# Two vibrons on a row of Ge–H bonds: a lost factor of two

## The wrong attempt

**Lecturer:** The attempt on your sheet is wrong, and so is the overtone energy it ends with. State the model and take me through it, so that we can find the line where it fails.

**Student:** I model the Ge–H stretches along one dimer row of Ge(100) as an infinite chain of identical oscillators, one bond per site, at unit spacing. The model has no coupling to the second bond of each dimer, to other rows or to lattice vibrations. A stretch quantum, or vibron, is created on bond $n$ by $b_n^\dagger$, with $[b_n,b_m^\dagger]=\delta_{nm}$, and

$$H=E_0\sum_n b_n^\dagger b_n-J\sum_n\left(b_{n+1}^\dagger b_n+b_n^\dagger b_{n+1}\right)-G\sum_n b_n^\dagger b_n^\dagger b_n b_n . \tag{1}$$

The constants $E_0$, $J$ and $G$ are positive. The Hamiltonian conserves the number of vibrons, the vacuum $|0\rangle$ has zero energy, and one vibron of wave number $k$ has energy $E_0-2J\cos k$.

For two vibrons I use an amplitude $\psi(n,m)=\psi(m,n)$ and write the energy as $E=2E_0+\varepsilon$. Either vibron can hop, and the energy drops by some amount $\Delta$ when both sit on one bond:

$$\begin{aligned}\varepsilon\,\psi(n,m)={}&-J\left[\psi(n+1,m)+\psi(n-1,m)+\psi(n,m+1)+\psi(n,m-1)\right]\\&-\Delta\,\delta_{nm}\,\psi(n,n).\end{aligned} \tag{2}$$

At zero hopping, $\Delta$ is the shift of the overtone below $2E_0$. Two vibrons make one pair, and the coefficient in the Hamiltonian is $G$, so I put

$$\Delta=G. \qquad \text{(wrong)} \tag{W1}$$

**Lecturer:** Keep the letter $\Delta$ while you solve the equation, and insert your value at the end.

**Student:** Translation symmetry lets me fix the pair momentum $K$, with $-\pi<K\le\pi$. I set $\psi(n,m)=e^{iK(n+m)/2}\varphi(r)$, where $r=n-m$ and $\varphi$ is even. The two hops that raise $r$ by one carry the phases $e^{iK/2}$ and $e^{-iK/2}$, and so do the two that lower it. Hence

$$\varepsilon\,\varphi(r)=-t\left[\varphi(r+1)+\varphi(r-1)\right]-\Delta\,\delta_{r0}\,\varphi(0),\qquad t=2J\cos\frac K2 . \tag{3}$$

Unbound pairs of relative wave number $q$ have $\varepsilon=-2t\cos q$, so they fill the continuum $|\varepsilon|\le 2t$. For a bound pair with $t>0$ I take $\varphi(r)=Ax^{|r|}$ with $|x|<1$. The equations for $r\neq0$ and for $r=0$ give

$$\varepsilon=-t\left(\frac1x+x\right),\qquad \varepsilon=-2tx-\Delta . \tag{4}$$

Equating them gives $\Delta=t(1/x-x)$. A positive $\Delta$ requires $0<x<1$. On that interval the right side falls monotonically from infinity to zero, so there is one bound state for each $K$. Since $(1/x+x)^2-(1/x-x)^2=4$,

$$\varepsilon=-\sqrt{\Delta^2+4t^2}. \tag{5}$$

With $\sum_r|\varphi(r)|^2=1$, a geometric series gives the probability that both vibrons are on the same bond:

$$P=|A|^2=\frac{1-x^2}{1+x^2}=\frac{\Delta}{\sqrt{\Delta^2+4t^2}}. \tag{6}$$

At $K=\pi$ we have $t=0$, and (3) gives $\varepsilon=-\Delta$ and $P=1$ directly, so (5) and (6) cover that point too. Inserting my value of $\Delta$, I get

$$E_{\mathrm w}(K)=2E_0-\sqrt{G^2+16J^2\cos^2(K/2)}. \qquad \text{(wrong)} \tag{W2}$$

## The symptom

**Student:** I still don't see why you reject it. It lies below the continuum at every $K$. It merges with the lower edge as $G\to0$, and at $J=0$ it gives the shift $G$ that I expected.

**Lecturer:** The first two properties hold for any $\Delta$ that is a positive multiple of $G$. The third returns the value you put in. None of them tests the multiple. For that we need an eigenvalue obtained from (1) without passing through (2). Take the state of pair momentum $\pi$

$$|\Phi\rangle=\sum_n(-1)^n\left(b_n^\dagger\right)^2|0\rangle ,$$

and apply the hopping term of the link between $n$ and $n+1$.

**Student:** Acting on $(b_n^\dagger)^2|0\rangle$, it gives $-2J\,b_n^\dagger b_{n+1}^\dagger|0\rangle$. Acting on $(b_{n+1}^\dagger)^2|0\rangle$, it gives the same. Those two terms have opposite signs in $|\Phi\rangle$, so they cancel, link by link. The hopping annihilates the state.

**Lecturer:** Now apply the on-site term, one operator at a time.

**Student:** On a single bond the commutator gives $b\,(b^\dagger)^2|0\rangle=2b^\dagger|0\rangle$. The second $b$ leaves $2|0\rangle$, and the two creation operators restore the state with that factor in front. Therefore

$$H|\Phi\rangle=(2E_0-2G)\,|\Phi\rangle \tag{7}$$

for any $J$.

**Lecturer:** And which energies does your attempt offer at $K=\pi$?

**Student:** The bound state is at $2E_0-G$, and the continuum has collapsed to $2E_0$. There is no level at $2E_0-2G$.

**Lecturer:** That is the symptom. The Hamiltonian has an eigenstate that lies below everything in your spectrum at the same momentum.

**Student:** That is a single point, and a special one, because the hopping drops out there. Couldn't my formula be right in the rest of the zone?

**Lecturer:** Use the Hellmann–Feynman theorem, which applies because the bound level is discrete and nondegenerate at fixed $K$. You have just shown that $\sum_n b_n^\dagger b_n^\dagger b_nb_n$ has the value 2 when both vibrons share a bond. It has the value 0 when they are apart. A correct solution must therefore obey

$$\frac{\partial E}{\partial G}=-\Big\langle\sum_n b_n^\dagger b_n^\dagger b_nb_n\Big\rangle=-2P. \tag{8}$$

Differentiate (W2) and compare the result with your own probability $P_{\mathrm w}$, which is (6) with $\Delta=G$.

**Student:** I find $\partial E_{\mathrm w}/\partial G=-G/\sqrt{G^2+4t^2}=-P_{\mathrm w}$. That is half of what (8) demands, at every $K$.

## The faulty line

**Lecturer:** The fault is (W1). With the number operator $\hat n=b^\dagger b$, the commutator gives $b^\dagger b^\dagger bb=\hat n(\hat n-1)$. An isolated bond with $v$ quanta thus has the energy

$$E_v=vE_0-G\,v(v-1). \tag{9}$$

The overtone is $E_2=2E_0-2G$. Its shift at zero hopping is $2G$.

**Student:** But two vibrons do make one pair. Aren't you counting it twice?

**Lecturer:** The operator counts ordered pairs. The first annihilation operator finds $v$ quanta and the second finds $v-1$. There are $v(v-1)/2$ unordered pairs, so each of them lowers the energy by $2G$. You had the right number of pairs and the wrong energy per pair.

**Student:** The normalised overtone state is $(b^\dagger)^2|0\rangle/\sqrt2$. In an expectation value that factor appears twice and makes one half. Doesn't it cancel your 2?

**Lecturer:** It cancels the squared norm of $(b^\dagger)^2|0\rangle$, which is another factor of 2. The unnormalised expectation value of $b^\dagger b^\dagger bb$ is 4, and dividing by the squared norm leaves 2. In the eigenvalue equation (7), any normalisation factor appears on both sides and drops out.

**Student:** Then I'll call it a convention and define $G$ as the overtone shift.

**Lecturer:** You can, if you also write the on-site term as $-(G/2)\,b^\dagger b^\dagger bb$. Your formula solves that Hamiltonian. You wrote down (1), however, and that fixed the meaning of $G$. Suppose you fitted (W2) to the bound levels of (1). The curve would match, with $G_{\mathrm{fit}}=2G$. Putting that fitted constant back into (1) would give a zero-hopping shift of $4G$, twice the shift you had fitted.

## The mended derivation

**Lecturer:** This time derive the amplitude equation from the operators. Write

$$|\Psi\rangle=\frac1{\sqrt2}\sum_{n,m}\psi(n,m)\,b_n^\dagger b_m^\dagger|0\rangle .$$

For symmetric $\psi$ the squared norm is $\sum_{n,m}|\psi(n,m)|^2$, and $\psi(n,n)$ is the amplitude of the normalised overtone state on bond $n$.

**Student:** Call the first two terms of (1) $H_1$. They obey

$$[H_1,b_n^\dagger]=E_0b_n^\dagger-J\left(b_{n+1}^\dagger+b_{n-1}^\dagger\right),$$

so they act on each creation operator separately. That produces $2E_0$ and the four hopping terms of (2). For the on-site term I need

$$b_lb_l\,b_n^\dagger b_m^\dagger|0\rangle=2\,\delta_{ln}\delta_{lm}|0\rangle .$$

Summing over $l$ gives

$$-G\sum_l b_l^\dagger b_l^\dagger b_lb_l\;b_n^\dagger b_m^\dagger|0\rangle=-2G\,\delta_{nm}\,b_n^\dagger b_m^\dagger|0\rangle .$$

Comparing the symmetric coefficients, I recover (2) with $\Delta=2G$. Steps (3) to (6) hold for any positive $\Delta$, so the condition for binding becomes $2G=t(1/x-x)$, and

$$\boxed{E(K)=2E_0-\sqrt{4G^2+16J^2\cos^2(K/2)}} \tag{10}$$

Writing $S$ for the square root, the decay factor and the same-bond probability are

$$x=\frac{2t}{S+2G},\qquad P=\frac{2G}{S}. \tag{11}$$

**Lecturer:** These hold for bosonic vibrons on the infinite uniform chain (1), with nearest-neighbour hopping and $G>0$. Now repeat the tests that the attempt failed.

**Student:** At $K=\pi$, (10) gives $2E_0-2G$, in agreement with (7). At $J=0$ it gives the same value for every $K$, in agreement with (9). Its derivative is $\partial E/\partial G=-4G/S=-2P$, as (8) requires.

I have one more objection. A hop from a doubly occupied bond carries the Bose factor $\sqrt2$, and I see none in (3). Have we lost a second factor?

**Lecturer:** It is contained in the normalisation. The separations $r$ and $-r$ describe the same state, so the amplitudes in an orthonormal basis are $c_0=\varphi(0)$ and $c_r=\sqrt2\,\varphi(r)$ for $r\ge1$. Equation (3) becomes

$$\begin{aligned}\varepsilon c_0&=-2G\,c_0-\sqrt2\,t\,c_1,\\ \varepsilon c_1&=-\sqrt2\,t\,c_0-t\,c_2,\\ \varepsilon c_r&=-t\,(c_{r-1}+c_{r+1}),\qquad r\ge2.\end{aligned} \tag{12}$$

Your $\sqrt2$ stands on the first link, and the diagonal element is still $-2G$.

## The size of the error

**Student:** How far off was I for the Ge–H row?

**Lecturer:** Call the square root in (W2) $S_{\mathrm w}$. Since $S^2-S_{\mathrm w}^2=3G^2$,

$$E_{\mathrm w}-E=S-S_{\mathrm w}=\frac{3G^2}{S+S_{\mathrm w}}. \tag{13}$$

This is positive, so your level is too high at every $K$. The denominator is smallest at $K=\pi$, where it equals $3G$ and the error reaches its maximum, $G$.

For numbers, quote energies as wavenumbers, meaning energy divided by $hc$. Take the assumed parameters $E_0=$ 2000 cm⁻¹, $G=$ 35 cm⁻¹ and $J=$ 5 cm⁻¹. The results then belong to this model of the row and are not measured properties of hydrogen on Ge(100).

As a check, cut (12) off after 20 amplitudes and diagonalise it at $K=0$. The lowest eigenvalue is $\varepsilon=$ -72.801 cm⁻¹. Equation (10) gives -72.801 cm⁻¹, whereas (W2) gives -40.311 cm⁻¹.

Define the width of the bound band as $W=E(\pi)-E(0)$. Define the binding energy at $K=0$, measured from the lower edge of the continuum, as $B=2E_0-4J-E(0)$. The two calculations compare as follows.

| Quantity | Wrong, $\Delta=G$ | Mended, $\Delta=2G$ |
|---|---|---|
| $E(0)$ in cm⁻¹ | 3959.7 | 3927.2 |
| $E(\pi)$ in cm⁻¹ | 3965.0 | 3930.0 |
| Band width $W$ in cm⁻¹ | 5.31 | 2.80 |
| Binding energy $B$ in cm⁻¹ | 20.3 | 52.8 |
| Probability $1-P$ of separate bonds at $K=0$, in percent | 13.2 | 3.8 |

**Student:** At $K=0$ I am off by 32.5 cm⁻¹, which is 0.83 percent of the overtone energy. An error below one percent hardly looks serious.

**Lecturer:** That percentage is measured against a total dominated by $2E_0$, which both formulas take as input. Compare it with what you set out to calculate. Your error is 11.6 times the width of the whole bound band. Your band is too wide by a factor of 1.90, and your binding energy is 38 percent of the correct one.

The binding energy also sets a line spacing. Let a probe add quanta through $\sum_n b_n^\dagger$, which carries zero momentum. The first quantum is absorbed at $E_0-2J$, or 1990.0 cm⁻¹. The step from there to the bound state takes

$$E(0)-(E_0-2J)=(E_0-2J)-B .$$

That second line lies at 1937.2 cm⁻¹. You would predict it at 1969.7 cm⁻¹, at less than half its correct distance from the first.

**Student:** By (13), though, the error at $K=0$ goes to zero when the hopping is strong. Would my formula be good enough for $J\gg G$?

**Lecturer:** The binding energy goes to zero as well. Expanding $B=\sqrt{\Delta^2+16J^2}-4J$ gives $\Delta^2/(8J)$ at leading order. That is $G^2/(2J)$ for the mended result and $G^2/(8J)$ for yours, so you keep a quarter of the binding. Try the opposite limit.

**Student:** For $J\ll G$, the width $W=\sqrt{\Delta^2+16J^2}-\Delta$ is $8J^2/\Delta$ at leading order. The mended width is $4J^2/G$ and mine is $8J^2/G$. So with weak hopping the slip halves the overtone shift and doubles the band width, and with strong hopping it divides the binding energy at $K=0$ by four.

The plot below shows both binding energies $B$ at $K=0$ against the hopping $J$ on logarithmic axes, with $G$ held at 35 cm⁻¹. For weak hopping the mended curve tends to $2G$ and mine to $G$, and for strong hopping they join the parallel lines $G^2/(2J)$ and $G^2/(8J)$. Their ratio grows from two to four, so there is no $J$ at which my formula gets the binding right.

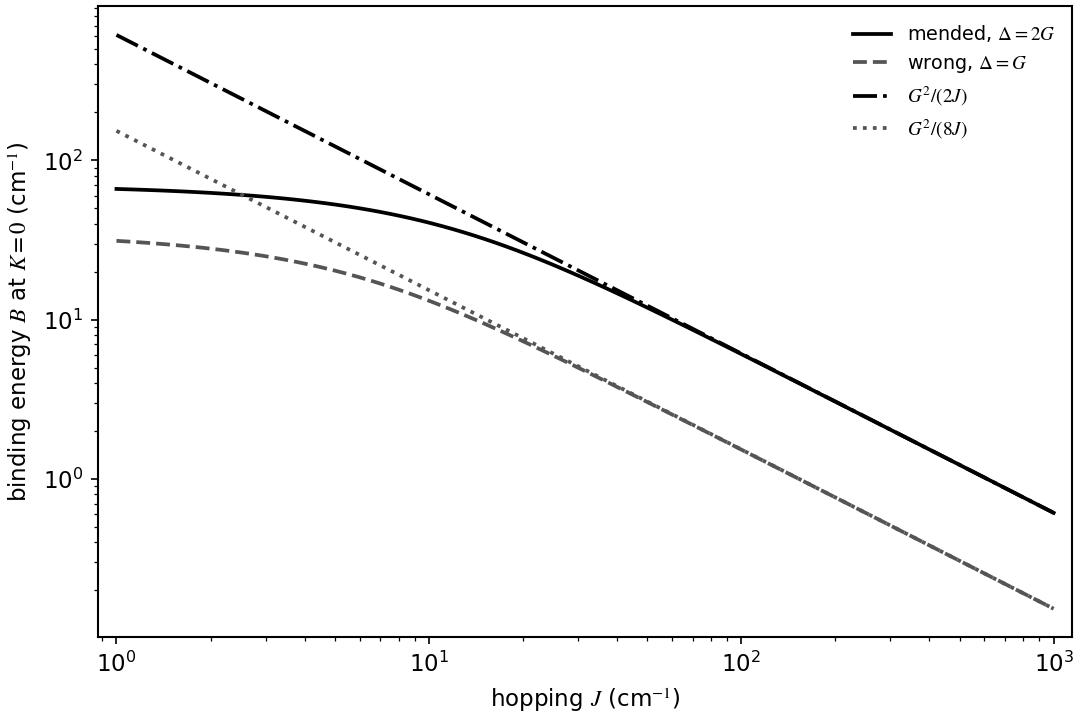

